The unrestricted Hartree-Fock run for free Mn²⁺ (3d⁵, $S=5/2$, point nucleus, no relativity or correlation) has converged. I want to know which s shells make the field at the nucleus. The measure is $\chi=(4\pi/2S)\,[\rho_\uparrow(0)-\rho_\downarrow(0)]$, with $\rho_{\uparrow,\downarrow}(0)$ the electron densities of the two spins at the nucleus and the 3d spins up; $\chi_n$ is the share of shell $n$. The total is $-3.8\,a_0^{-3}$, and at 20.9 T per unit that makes about $-80$ T. In panel (b) only the 2s–3s level spacing is varied, as a thought experiment; the real ion is the dot.

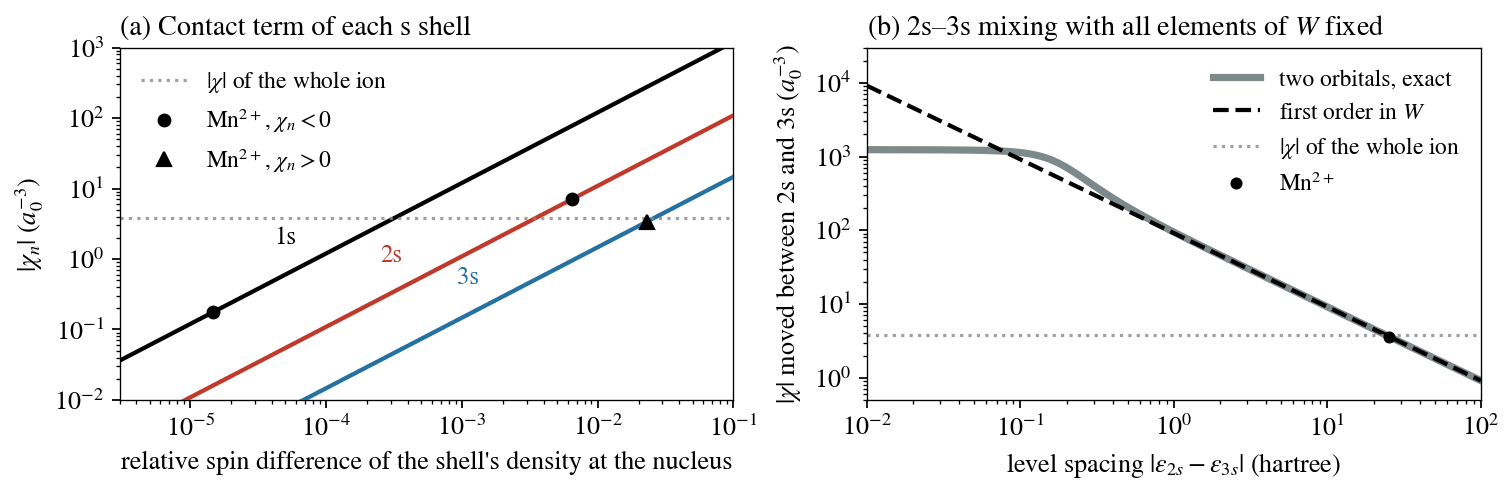

**1s first.** Its line in (a) is the highest, since it has by far the most density at the nucleus. Following the black line up from its dot to the dotted level, I have to increase the spin difference about twentyfold. So 1s is a minor term here, but only because its two spin orbitals match so closely: the crossing still lies at well under a tenth of a percent.

**2s against 3s.** The 3s marker sits furthest right, about 3.5 times further than 2s. But the red line runs about 7 times above the blue one, so 2s wins by a factor of 2. What catches my eye is the triangle: 3s has the opposite sign, and it cancels nearly half of 2s.

**Idea.** Perhaps 3s isn't an independent positive source, and the two shells are just trading density. Let $W$ be half the difference between the spin-up and spin-down Fock operators. With both orbitals taken positive at the nucleus, its 2s–3s element is positive. The lower spin-up orbital, 2s, then takes in a little 3s with a minus sign and loses density at the nucleus; spin-up 3s gains it. For spin down everything is reversed. That pushes $\chi_{2s}$ down and $\chi_{3s}$ up by equal amounts.

**Quick sum.** The dashed line in (b) passes about 90 at a spacing of 1 hartree and falls as one over the spacing. The ion has about 25 hartree:

$$90/25\approx3.6\,a_0^{-3}.$$

Now undo the trade:

- 2s: $-7.0+3.6=-3.4$
- 3s: $+3.4-3.6=-0.2$
- 1s, left alone: $-0.2$

The sum is still $-3.8$, as it must be, but the positive 3s term has gone. The idea holds: the triangle owes its sign to 2s–3s mixing, and so does about half of the 2s value. Mixing two filled orbitals of the same spin leaves the determinant unchanged, so the trade belongs to my choice of orbitals (the Fock eigenfunctions). The total belongs to the state, and to this order it comes from admixed *empty* s states.

**How small is the mixing itself?** The element of $W$ is 0.057 hartree, so the amplitude is $0.057/25\approx0.002$. A 0.2% admixture moves nearly as much $\chi$ as the whole ion has, because it multiplies two large orbital amplitudes at the nucleus.

**Range.** Three regimes in (b), with $W$ held fixed:

- *Above about 1 hartree* the dashed line lies on the grey one, and first order is enough. The ion is deep inside this region. Yet the trade doesn't become negligible anywhere on the axis: even at the right edge it is about a quarter of the ion's total.
- *Around a few tenths of a hartree* the curves part. They meet again just below 0.1, but with different slopes, so that is a crossing and not a return of the first-order law.
- *Further left* the grey curve goes flat. The spacing no longer matters, and $W$ alone fixes the orbitals. Since $W$ enters with opposite signs for the two spins, the lower orbital of one spin becomes the upper orbital of the other. Shell by shell I'd then be comparing two quite different orbitals, and the "shell terms" would be some 300 times the ion's total.

For the notebook: quote $-80$ T for the ion in this model. Quote a 2s or 3s field only together with the orbitals used, because the trade between them is worth $3.6\times20.9\approx75$ T.